\section*{Hierarchical equations of motion from the influence functional}

\section{Premises}

Set $\hbar=1$ and $\beta=1/k_BT$.

(i) A system with a finite-dimensional Hilbert space is coupled linearly to harmonic modes:
\begin{equation}
H=H_S+QX+H_B,\qquad H_B=\sum_j\omega_jb_j^\dagger b_j,\qquad X=\sum_jg_j(b_j+b_j^\dagger).
\end{equation}
$H_S$ and $Q$ are Hermitian, time-independent system operators. The $g_j$ are real, $\omega_j>0$, and $[b_i,b_j^\dagger]=\delta_{ij}$.

(ii) At $t=0$ the total state is the product $\rho(0)\otimes\rho_B$, with $\rho_B=e^{-\beta H_B}/\mathrm{Tr}\,e^{-\beta H_B}$. Brackets $\langle\cdots\rangle$ denote averages over $\rho_B$.

Let $X(t)=e^{iH_Bt}Xe^{-iH_Bt}$ and define the spectral density $J(\omega)=\pi\sum_jg_j^2\delta(\omega-\omega_j)$. With $b_j(t)=b_je^{-i\omega_jt}$ and $\langle b_j^\dagger b_j\rangle=1/(e^{\beta\omega_j}-1)$, the bath correlation function is
\begin{equation}\label{eq:C}
C(t)=\langle X(t)X(0)\rangle=\frac1\pi\int_0^\infty d\omega\,J(\omega)\Big[\coth\frac{\beta\omega}{2}\cos\omega t-i\sin\omega t\Big].
\end{equation}
Write $C=C_R+iC_I$; the real part is even in $t$ and the imaginary part is odd. The commutator of two operators linear in $b_j,b_j^\dagger$ is a number, so it equals its own average:
\begin{equation}\label{eq:comm}
[X(s),X(u)]=2iC_I(s-u).
\end{equation}

(iii) In the influence functional derived below, $C$ is represented for $t>0$ by $M$ exponentials with real rates and complex amplitudes:
\begin{equation}\label{eq:exp}
C(t)=\sum_{k=0}^{M-1}c_ke^{-\nu_kt},\qquad \nu_k>0.
\end{equation}
The Drude bath gives an infinite sum of this form; its limit $M\to\infty$ is treated in Section~\ref{sec:drude}.

The aim is a set of time-local equations for the reduced density operator $\rho(t)=\mathrm{Tr}_B[e^{-iHt}\rho(0)\otimes\rho_B\,e^{iHt}]$.

\section{Sum over system paths}

Write $Q=\sum_aa\,\Pi_a$, where $a$ runs over the $d$ distinct eigenvalues and $\Pi_a$ are the spectral projectors. Cut $[0,t]$ into $N$ slices of length $\epsilon=t/N$. The Trotter formula gives
\begin{equation}
e^{-iHt}=\lim_{N\to\infty}\Big[e^{-iH_S\epsilon}\sum_a\Pi_a\,e^{-i(H_B+aX)\epsilon}\Big]^N.
\end{equation}
Multiply out. Each term selects an eigenvalue $q_m$ on slice $m$, that is, a piecewise constant path $q(s)$. The term factorises into a system operator $K[q]$ and a bath operator $e^{-iH_Bt}U_q$, with
\begin{equation}
K[q]=e^{-iH_S\epsilon}\Pi_{q_N}\cdots e^{-iH_S\epsilon}\Pi_{q_1},\qquad
U_q=\mathcal T\exp\Big[-i\int_0^tds\,q(s)X(s)\Big].
\end{equation}
Here $\mathcal T$ puts later times to the left. Expand $e^{iHt}$ in the same way, with a second path $q'(s)$. By premise (ii) the bath trace separates, and the factors $e^{\mp iH_Bt}$ cancel under it:
\begin{equation}\label{eq:path}
\rho(t)=\lim_{N\to\infty}\sum_{q,q'}K[q]\,\rho(0)\,K[q']^\dagger\,F[q,q'],\qquad F=\langle U_{q'}^\dagger U_q\rangle.
\end{equation}
The number $F$ is the Feynman--Vernon influence functional.

In operator norm $\|\Pi_ae^{-iH_S\epsilon}\Pi_b\|\le\delta_{ab}+\epsilon\|H_S\|$. Summing slice by slice,
\begin{equation}\label{eq:bound}
\sum_q\|K[q]\|\le d\,(1+d\,\epsilon\|H_S\|)^{N-1}\le d\,e^{d\,t\|H_S\|}.
\end{equation}
This bound is independent of $N$. An error in the weight $F$ that is uniform over paths therefore gives an error of the same order in the path sum.

\section{The influence functional}

Abbreviate $W[q]=\int_0^tds\,q(s)X(s)$ and $\int_>=\int_0^tds\int_0^sdu$. Under $\int_>$ the argument of $C$, $C_R$ and $C_I$ is $s-u$.

\emph{Time ordering.} The commutator \eqref{eq:comm} commutes with every operator, so the Magnus series ends at its second term:
\begin{equation}\label{eq:magnus}
U_q=\exp\Big[-iW[q]-i\int_>C_I\,q(s)q(u)\Big].
\end{equation}

\emph{Joining the two paths.} For the same reason the Baker--Campbell--Hausdorff series ends:
\begin{equation}
e^{iW[q']}e^{-iW[q]}=e^{-iW[\xi]}\,e^{\frac12[W[q'],W[q]]},\qquad \xi=q-q'.
\end{equation}
The commutator is an integral over the square $0<s,u<t$. Fold the half $u>s$ onto $u<s$ and use that $C_I$ is odd:
\begin{equation}\label{eq:fold}
\tfrac12[W[q'],W[q]]=i\int_>C_I\,\big[q'(s)q(u)-q(s)q'(u)\big].
\end{equation}
The phases from \eqref{eq:magnus}, from its adjoint for $q'$, and from \eqref{eq:fold} add to $-i\int_>C_I$ times
\begin{equation}
q(s)q(u)-q'(s)q'(u)-q'(s)q(u)+q(s)q'(u)=\xi(s)\,[q(u)+q'(u)].
\end{equation}

\emph{Thermal average.} The state $\rho_B$ is Gaussian with zero mean, and $W[\xi]$ is linear in the mode operators. Wick's theorem gives
\begin{equation}
\langle e^{-iW[\xi]}\rangle=e^{-\frac12\langle W[\xi]^2\rangle}=\exp\Big[-\int_>C_R\,\xi(s)\xi(u)\Big].
\end{equation}
The odd part $C_I$ drops out of the integral over the square, and folding the even part cancels the factor $1/2$.

Collect the three results and use $C_R(q-q')+iC_I(q+q')=Cq-C^*q'$:
\begin{equation}\label{eq:FV}
F=e^{-\Phi},\qquad \Phi=\int_0^tds\,\xi(s)\int_0^sdu\,\big[C(s-u)\,q(u)-C^*(s-u)\,q'(u)\big].
\end{equation}
The bath enters through $C$. The passage to a continuum of modes is made in \eqref{eq:FV}, by taking $J$ in \eqref{eq:C} to be a smooth function.

\section{Memory functionals}

The derivative of $\Phi$ with respect to $t$ contains the whole past of both paths. Premise (iii) stores this past in $M$ numbers. Because the $\nu_k$ are real, $C^*(t)=\sum_kc_k^*e^{-\nu_kt}$ contains the same exponentials as $C(t)$. Define
\begin{equation}\label{eq:f}
f_k(t)=-i\int_0^tdu\,e^{-\nu_k(t-u)}\big[c_k\,q(u)-c_k^*\,q'(u)\big].
\end{equation}
Differentiate \eqref{eq:FV} and \eqref{eq:f} with respect to $t$. Since $\dot\Phi=i\xi(t)\sum_kf_k$,
\begin{align}
\dot F&=-i\,\xi(t)\sum_kf_k\,F,\label{eq:Fdot}\\
\dot f_k&=-\nu_kf_k-i\big[c_k\,q(t)-c_k^*\,q'(t)\big].\label{eq:fdot}
\end{align}
In \eqref{eq:fdot} the first term comes from the exponential and the second from the upper limit.

Each derivative of $F$ brings down one more factor $f_k$. Introduce therefore all monomials,
\begin{equation}
F_{\mathbf n}=F\prod_kf_k^{\,n_k},\qquad \mathbf n=(n_0,\dots,n_{M-1}),\quad n_k=0,1,2,\dots
\end{equation}
Call $|\mathbf n|=\sum_kn_k$ the tier, and let $\mathbf e_k$ be the unit vector in direction $k$. Apply the product rule. Equation \eqref{eq:Fdot} raises one index. The first term of \eqref{eq:fdot} keeps all indices, and its second term lowers one; both carry the factor $n_k$ from the power. Thus
\begin{equation}\label{eq:scalar}
\begin{split}
\dot F_{\mathbf n}={}&-\sum_kn_k\nu_k\,F_{\mathbf n}-i\,[q(t)-q'(t)]\sum_kF_{\mathbf n+\mathbf e_k}\\
&-i\sum_kn_k\big[c_k\,q(t)-c_k^*\,q'(t)\big]F_{\mathbf n-\mathbf e_k}.
\end{split}
\end{equation}
The coefficients now involve the paths through their end points $q(t)$ and $q'(t)$, and no integral over the past remains.

\section{The operator hierarchy}

Define auxiliary operators by the path sum \eqref{eq:path} with $F_{\mathbf n}$ as weight:
\begin{equation}\label{eq:ado}
\rho_{\mathbf n}(t)=\lim_{N\to\infty}\sum_{q,q'}K[q]\,\rho(0)\,K[q']^\dagger\,F_{\mathbf n}[q,q'].
\end{equation}
Then $\rho_{\mathbf 0}=\rho$. Since $f_k(0)=0$ and $F(0)=1$, the initial values are
\begin{equation}\label{eq:init}
\rho_{\mathbf 0}(0)=\rho(0),\qquad \rho_{\mathbf n}(0)=0\quad(\mathbf n\ne\mathbf 0).
\end{equation}

Work at finite $\epsilon$ and append one slice, on which $q=a$ and $q'=b$. The system factors become $e^{-iH_S\epsilon}\Pi_aK[q]$ and $K[q']^\dagger\Pi_be^{iH_S\epsilon}$. The weight becomes $F_{\mathbf n}+\epsilon\dot F_{\mathbf n}+O(\epsilon^2)$, with $\dot F_{\mathbf n}$ from \eqref{eq:scalar} at $q(t)=a$, $q'(t)=b$. On a finite time interval $q$, $q'$, $f_k$ and $\Phi$ are bounded uniformly over paths, so by \eqref{eq:bound} the remainder is still $O(\epsilon^2)$ after summation. The sum over the earlier slices turns each $F_{\mathbf m}$ into $\rho_{\mathbf m}(t)$:
\begin{equation}
\rho_{\mathbf n}(t+\epsilon)=e^{-iH_S\epsilon}\sum_{a,b}\Pi_a\big[\rho_{\mathbf n}+\epsilon R_{\mathbf n}(a,b)\big]\Pi_b\,e^{iH_S\epsilon}+O(\epsilon^2),
\end{equation}
where
\begin{equation}
R_{\mathbf n}(a,b)=-\sum_k\big[n_k\nu_k\rho_{\mathbf n}+i(a-b)\rho_{\mathbf n+\mathbf e_k}+in_k(c_ka-c_k^*b)\rho_{\mathbf n-\mathbf e_k}\big].
\end{equation}
Now use $\sum_a\Pi_a=1$ and $\sum_aa\,\Pi_a=Q$. A factor $a$ becomes $Q$ acting from the left, and a factor $b$ becomes $Q$ acting from the right. The outer exponentials contribute $-i\epsilon\mathcal L\rho_{\mathbf n}$, with $\mathcal L\rho=[H_S,\rho]$. Subtract $\rho_{\mathbf n}(t)$, divide by $\epsilon$ and let $\epsilon\to0$:
\begin{equation}\label{eq:heom}
\boxed{\begin{aligned}
\frac{d\rho_{\mathbf n}}{dt}={}&-\Big(i\mathcal L+\sum_kn_k\nu_k\Big)\rho_{\mathbf n}-i\sum_k[Q,\rho_{\mathbf n+\mathbf e_k}]\\
&-i\sum_kn_k\big(c_k\,Q\rho_{\mathbf n-\mathbf e_k}-c_k^*\,\rho_{\mathbf n-\mathbf e_k}Q\big).
\end{aligned}}
\end{equation}
These are the hierarchical equations of motion. Terms with a negative index are absent, because they carry the factor $n_k=0$. The equations hold under premises (i)--(iii), with no expansion in the coupling strength.

\section{Truncation and counting}

The hierarchy of depth $L$ keeps the operators with $|\mathbf n|\le L$ and sets those of tier $L+1$ to zero.

\emph{Number of operators.} Add the slack index $L-|\mathbf n|\ge0$. The retained $\mathbf n$ then correspond one to one to lists of $M+1$ non-negative integers with sum $L$. Each list is a row of $L$ dots divided by $M$ bars. Choosing the positions of the bars among $L+M$ places gives
\begin{equation}\label{eq:count}
\mathcal N=\frac{(L+M)!}{L!\,M!}
\end{equation}
operators, $\rho_{\mathbf 0}$ included.

\emph{Trace and Hermiticity.} For $\mathbf n=\mathbf 0$ the right side of \eqref{eq:heom} is a sum of commutators, so $\mathrm{Tr}\,\rho_{\mathbf 0}$ is conserved at every depth. Taking the adjoint of \eqref{eq:heom} shows that the $\rho_{\mathbf n}^\dagger$ obey the same equations as the $\rho_{\mathbf n}$. They also have the same initial values \eqref{eq:init}. The solution of a finite linear system is unique, so every $\rho_{\mathbf n}$ is Hermitian.

\emph{Order in the coupling.} Scale $c_k\to\eta c_k$, which corresponds to $g_j\to\sqrt\eta\,g_j$. Each $f_k$ is proportional to $\eta$, so \eqref{eq:ado} gives $\rho_{\mathbf n}=O(\eta^{|\mathbf n|})$. The difference between the full and the truncated solution obeys the truncated system, with zero initial value and a source from tier $L+1$. At fixed $t$ it is therefore $O(\eta^{L+1})$. Depth $L$ reproduces $\rho(t)$ through order $2L$ in the couplings $g_j$.

\emph{Depth one.} For $L=1$, integrate the equations for $\rho_{\mathbf e_k}$ and insert the result into the equation for $\rho_{\mathbf 0}$. The sum over $k$ rebuilds $C$:
\begin{equation}
\dot\rho=-i\mathcal L\rho-\int_0^tdu\,\Big[Q,\,e^{-i\mathcal L(t-u)}\big(C(t-u)\,Q\rho(u)-C^*(t-u)\,\rho(u)Q\big)\Big].
\end{equation}
This is the second-order master equation with memory.

\section{The Drude bath}\label{sec:drude}

Take
\begin{equation}
J(\omega)=\frac{2\lambda\gamma\,\omega}{\omega^2+\gamma^2},\qquad \lambda=\frac1\pi\int_0^\infty d\omega\,\frac{J(\omega)}{\omega},
\end{equation}
with $\lambda,\gamma>0$ and $\beta\gamma$ not a multiple of $2\pi$. Since $J$ is odd, \eqref{eq:C} can be written as
\begin{equation}
C(t)=\frac1\pi\int_{-\infty}^\infty d\omega\,\frac{J(\omega)\,e^{-i\omega t}}{1-e^{-\beta\omega}}.
\end{equation}
For $t>0$ close the contour in the lower half plane, on arcs that pass between the poles. There the thermal factor is bounded and $J\to0$, so the arcs vanish by Jordan's lemma. The contour runs clockwise, and $C$ is $-2i$ times the sum of the residues of the integrand. The point $\omega=0$ is regular because $J(0)=0$.

At $\omega=-i\gamma$, the residue of $J$ is $\lambda\gamma$ and the thermal factor equals $\frac12[1+i\cot(\beta\gamma/2)]$. At the Matsubara poles $\omega=-2\pi ik/\beta$, the thermal factor has residue $1/\beta$. Hence
\begin{align}
\nu_0&=\gamma,& c_0&=\lambda\gamma\Big(\cot\frac{\beta\gamma}{2}-i\Big),\label{eq:c0}\\
\nu_k&=\frac{2\pi k}{\beta},& c_k&=\frac{4\lambda\gamma}{\beta}\,\frac{\nu_k}{\nu_k^2-\gamma^2}\qquad(k\ge1).\label{eq:ck}
\end{align}
All rates are real, as premise (iii) requires. For large $k$, $c_k/\nu_k$ falls as $1/k^2$. Thus $C$ is integrable at $t=0$ and $\Phi$ is finite.

\emph{The terms with $k\ge M$.} Let $M\ge1$. These terms have real $c_k$, and each contributes $c_k\int_>e^{-\nu_k(s-u)}\xi(s)\xi(u)$ to $\Phi$. For $\nu_k\to\infty$ at fixed $c_k/\nu_k$, this tends to $(c_k/\nu_k)\int_0^tds\,\xi(s)^2$. We define the $M$-term model by making this replacement for all $k\ge M$. Their total contribution to $\Phi$ is then $\delta_M\int_0^tds\,\xi(s)^2$, with
\begin{equation}\label{eq:delta}
\delta_M=\sum_{k\ge M}\frac{c_k}{\nu_k}=\frac{2\lambda}{\beta\gamma}-\sum_{k=0}^{M-1}\frac{\mathrm{Re}\,c_k}{\nu_k}.
\end{equation}
The second form follows from $\cot x=1/x+\sum_{k\ge1}2x/(x^2-\pi^2k^2)$ at $x=\beta\gamma/2$. The new contribution adds $-\delta_M\xi(t)^2F_{\mathbf n}$ to \eqref{eq:scalar}. Each factor $\xi(t)$ becomes a commutator with $Q$, so the right side of \eqref{eq:heom} gains
\begin{equation}\label{eq:tail}
-\delta_M\,[Q,[Q,\rho_{\mathbf n}]].
\end{equation}
The replacement changes $\Phi$ by at most $2\xi_{\max}^2t\sum_{k\ge M}|c_k|/\nu_k$, where $\xi_{\max}$ is the spread of the eigenvalues of $Q$. This tends to zero uniformly over paths. By \eqref{eq:bound}, $\rho_{\mathbf 0}(t)$ of the untruncated hierarchy tends to the reduced density operator for the Drude bath as $M\to\infty$.

\section{The symmetric spin-boson model}

Take $H_S=\frac12\Delta\sigma_x$ and $Q=\sigma_z$, and start in the state with $\sigma_z=+1$. The quantity sought is the polarisation $P(t)=\mathrm{Tr}\,\sigma_z\rho(t)$. The auxiliary operators are Hermitian, so
\begin{equation}
\rho_{\mathbf n}=\tfrac12\big(w_{\mathbf n}+x_{\mathbf n}\sigma_x+y_{\mathbf n}\sigma_y+z_{\mathbf n}\sigma_z\big)
\end{equation}
with real coefficients, and $P=z_{\mathbf 0}$. For an operator of this form the Pauli algebra gives
\begin{equation}
\begin{aligned}
-i[\sigma_x,\rho]&=y\sigma_z-z\sigma_y,&\quad -i[\sigma_z,\rho]&=x\sigma_y-y\sigma_x,\\
\{\sigma_z,\rho\}&=z+w\sigma_z,&\quad [\sigma_z,[\sigma_z,\rho]]&=2(x\sigma_x+y\sigma_y).
\end{aligned}
\end{equation}
Write $c_k=c_k^R+ic_k^I$, so that $-i(c_kQ\rho-c_k^*\rho Q)=-ic_k^R[Q,\rho]+c_k^I\{Q,\rho\}$. With $\Gamma_{\mathbf n}=\sum_kn_k\nu_k$, equation \eqref{eq:heom} with the term \eqref{eq:tail} becomes
\begin{equation}\label{eq:bloch}
\begin{aligned}
\dot w_{\mathbf n}&=-\Gamma_{\mathbf n}w_{\mathbf n}+2\sum_kn_kc_k^I\,z_{\mathbf n-\mathbf e_k},\\
\dot x_{\mathbf n}&=-(\Gamma_{\mathbf n}+4\delta_M)x_{\mathbf n}-2\sum_k\big(y_{\mathbf n+\mathbf e_k}+n_kc_k^R\,y_{\mathbf n-\mathbf e_k}\big),\\
\dot y_{\mathbf n}&=-(\Gamma_{\mathbf n}+4\delta_M)y_{\mathbf n}-\Delta z_{\mathbf n}+2\sum_k\big(x_{\mathbf n+\mathbf e_k}+n_kc_k^R\,x_{\mathbf n-\mathbf e_k}\big),\\
\dot z_{\mathbf n}&=-\Gamma_{\mathbf n}z_{\mathbf n}+\Delta y_{\mathbf n}+2\sum_kn_kc_k^I\,w_{\mathbf n-\mathbf e_k}.
\end{aligned}
\end{equation}
The pairs $(y,z)$ on even tiers and $(x,w)$ on odd tiers form a closed set, which contains $z_{\mathbf 0}$. At depth $L$ they make up a real vector $v$ of length $2\mathcal N$ that obeys $\dot v=Gv$, with a constant matrix $G$ read from \eqref{eq:bloch}. Initially $z_{\mathbf 0}=1$ and the other components of $v$ vanish. Hence $P(t)$ is the diagonal element of $e^{Gt}$ that belongs to $z_{\mathbf 0}$.

A closed solution follows when the term $H_S$ is removed. The paths are then constant. For $q=1$ and $q'=-1$, \eqref{eq:FV} multiplies the off-diagonal element of $\rho$ by
\begin{equation}\label{eq:deph}
F(t)=\exp\Big[-4\sum_{k=0}^{M-1}c_k^R\,\frac{\nu_kt-1+e^{-\nu_kt}}{\nu_k^2}-4\delta_Mt\Big].
\end{equation}

\section{Numerical illustration}

Take $\Delta$ as the unit of energy, and assume the model parameters $\lambda=0.05\,\Delta$, $\gamma=1\,\Delta$ and $k_BT=2\,\Delta$. Equations \eqref{eq:c0}, \eqref{eq:ck} and \eqref{eq:delta} give
\begin{equation}
\begin{gathered}
c_0^R=0.196\,\Delta^2,\qquad c_0^I=-0.050\,\Delta^2,\qquad c_1=0.0320\,\Delta^2,\\
\nu_1=12.6\,\Delta,\qquad \delta_1=0.00418\,\Delta,\qquad \delta_2=0.00163\,\Delta.
\end{gathered}
\end{equation}
Evaluate at $t_1=3/\Delta$ and $t_2=6/\Delta$. As a check, remove $H_S$ and keep this bath with $M=1$. The hierarchy of depth 8 then multiplies the off-diagonal element by 0.19095 at $t_1$, and \eqref{eq:deph} gives 0.19095.

With $H_S$ restored, the matrix exponential gives the following values; $\mathcal N$ is from \eqref{eq:count}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$M$ & $L$ & $\mathcal N$ & $P(t_1)$ & $P(t_2)$\\
\hline
1 & 1 & 2 & $-0.3656$ & $0.1832$\\
1 & 2 & 3 & $-0.4717$ & $0.2327$\\
1 & 4 & 5 & $-0.4600$ & $0.2325$\\
1 & 6 & 7 & $-0.4599$ & $0.2329$\\
1 & 8 & 9 & $-0.4599$ & $0.2329$\\
2 & 2 & 6 & $-0.4722$ & $0.2329$\\
2 & 4 & 15 & $-0.4602$ & $0.2325$\\
\hline
\end{tabular}
\end{center}

For each change of cutoff, take the larger of the changes in $P(t_1)$ and $P(t_2)$. At $M=1$ it is 0.0944 between depths 1 and 8, and 0.000007 between depths 6 and 8. At depth 4, moving the first Matsubara term from $\delta_M$ into the hierarchy gives a change of 0.00018. With $M=2$ and $L=4$, the polarisation of the model goes from $P(0)=1$ through $P(t_1)=-0.46$ to $P(t_2)=0.23$, so it changes sign at least twice before $t_2$.

Depths 1 and 2 are compared with depth 8 in the plot of $P(t)$, at $M=1$, $\lambda=0.05\,\Delta$, $\gamma=1\,\Delta$ and $k_BT=2\,\Delta$. All three give a damped oscillation, but depth 1, the second-order master equation with memory, oscillates too fast and makes the first minimum too shallow. Depth 2, with only one more operator, already lies close to depth 8.

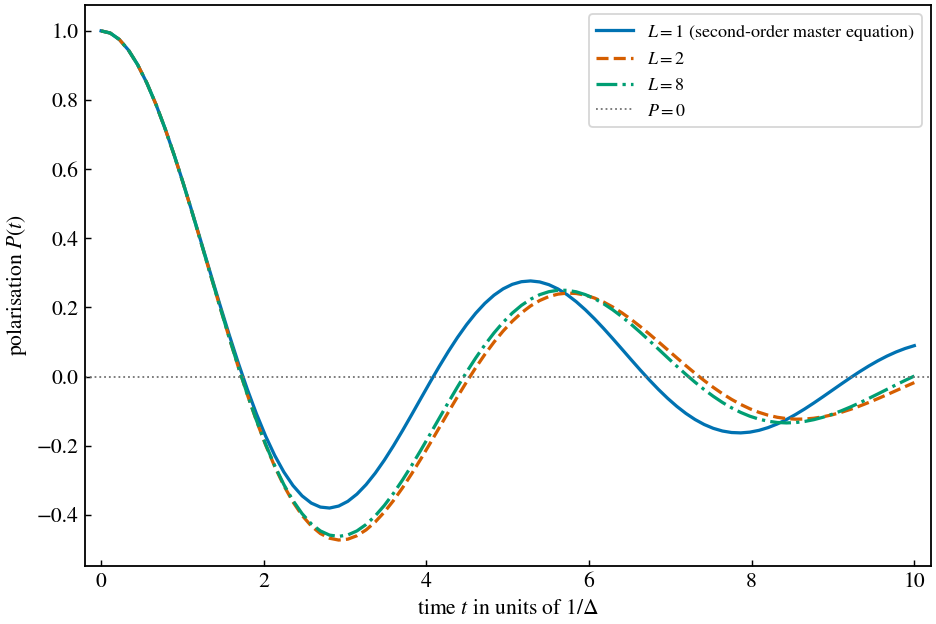

